QUESTION: What force pulls a 30 nm particle off a film under water, if I don't know the force law?

I am modelling a spherical alumina particle, 30 nm in diameter, on a flat silicon nitride film in water. Both solids are taken as rigid and smooth. My model parameters are all assumed:

• work of adhesion in gas: w_V = 0.1 J/m²
• surface tension of the water: γ = 0.07 J/m²
• contact angle of water on the particle material: θ₁ = 60°
• contact angle of water on the film: θ₂ = 50°

How large a normal force is needed for slow pull-off, and does it depend on how the attraction varies with distance?

ANSWER

The force depends on the work of adhesion and not on the shape of the force law, but that work must be the one for separation in water. Below, "pull-off force" means the largest adhesive force. Weight, buoyancy and viscous drag are left out.

WRONG ATTEMPT (its result is false)

Line 1. For a rigid sphere of radius R, F = 2πRw.
Line 2. The work of adhesion of this pair is w = w_V = 0.1 J/m².
Line 3. With R = 15 nm, F = 9.42 nN.

THE SYMPTOM

Take unit area of the two solids from "joined, in gas" to "separated, in water" by two reversible routes.

Route A: separate them in gas, then immerse the two new faces. The first step costs w_V. The second replaces solid–gas faces by solid–water faces. Young's equation for each solid,

γᵢV = γᵢL + γ cos θᵢ,  i = 1, 2,

gives an energy change of −γ(cos θ₁ + cos θ₂) for the second step.

Route B: immerse the joined pair, then separate it in water. If no water enters the joint, the joined area keeps its energy during immersion. The cost is then w_L, the work of adhesion in water.

Both routes have the same end states, so they must cost the same. The attempt sets w_L = w_V, and its two routes then disagree by γ(cos θ₁ + cos θ₂) = 0.0800 J/m². Its energy balance does not close.

THE FAULTY LINE

It is line 2. The value w_V belongs to a separation that leaves two faces in gas. Here the separation leaves two faces in water. Line 1 stands, as the derivation below shows.

MENDED DERIVATION

Step 1: from planes to a sphere.

Let U(z) be the interaction energy per area of two parallel planes at separation z in the actual medium, with U(∞) = 0. The tension between them, counted positive for attraction, is t = dU/dz.

Let the sphere's lowest point be at height D. Near the axis, the gap at radius r is

z = D + r²/(2R).

The Derjaguin approximation assigns to each ring the tension of parallel planes at the local gap. It requires D and the range of t to be small compared with R, so the integral may be extended to infinity. With r dr = R dz,

F(D) = ∫₀^∞ t(z) 2πr dr = 2πR ∫_D^∞ t(z) dz = −2πR U(D).

The pull is therefore largest where U is lowest. Let that minimum lie at the contact separation D₀, with U(D₀) = −w and w > 0. Then

F_pull-off = 2πRw.

Nothing else about U enters. Two different laws illustrate this:

U(z) = w[exp(−2(z − D₀)/λ) − 2 exp(−(z − D₀)/λ)]
U(z) = (w/3)[(D₀/z)⁸ − 4(D₀/z)²]

Both have depth w at D₀, and integrating their tensions over the sphere gives 2πRw each time.

The exponential law and the power law give the same largest pull, although their pulls fall off differently with distance. The plot shows F(D)/(2πRw) against D/D₀ for equal R, w and D₀, with λ = D₀ chosen for the exponential law. Both curves peak at 1 where D = D₀, and just beyond contact the power-law pull drops more steeply.

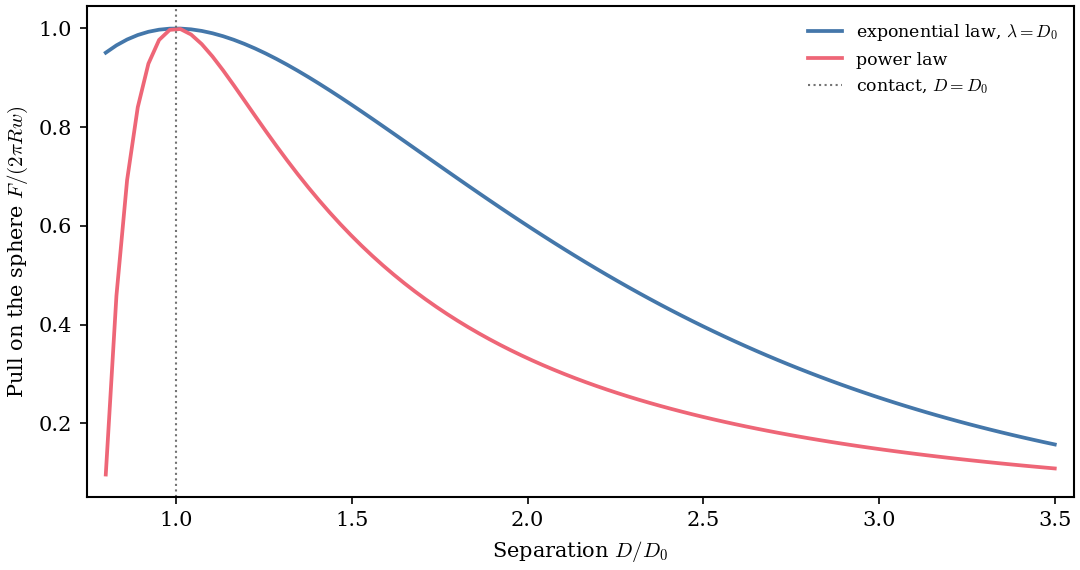

The DMT model of an elastic sphere shares this result. It sets a constant adhesive pull 2πRw against a Hertzian repulsion 4E*a³/(3R), where E* is the reduced modulus and a the contact radius. The net pull is largest at a = 0, where it equals 2πRw.

Step 2: the work of adhesion in water.

Let γ₁₂ be the energy per area of the joint, the same in gas and in water. Then

w_V = γ₁V + γ₂V − γ₁₂
w_L = γ₁L + γ₂L − γ₁₂

Subtracting and using Young's equation twice,

w_L = w_V − γ(cos θ₁ + cos θ₂).

This takes w_V and both contact angles to refer to the same gas and to chemically unchanged surfaces. For your parameters, w_L = 0.0200 J/m². It is positive, as step 1 requires.

Step 3: the force.

F = 2πR[w_V − γ(cos θ₁ + cos θ₂)] = 1.89 nN.

SIZE OF THE ERROR

The wrong attempt gives 9.42 nN instead of 1.89 nN, too large by a factor of 5.00. The excess is

F_wrong − F = 2πRγ(cos θ₁ + cos θ₂) = 7.54 nN.

This difference does not contain w_V, so at fixed γ and contact angles the factor w_V/w_L grows as w_L approaches zero. These forces are results of your model with its assumed parameters, not measured values for alumina on silicon nitride.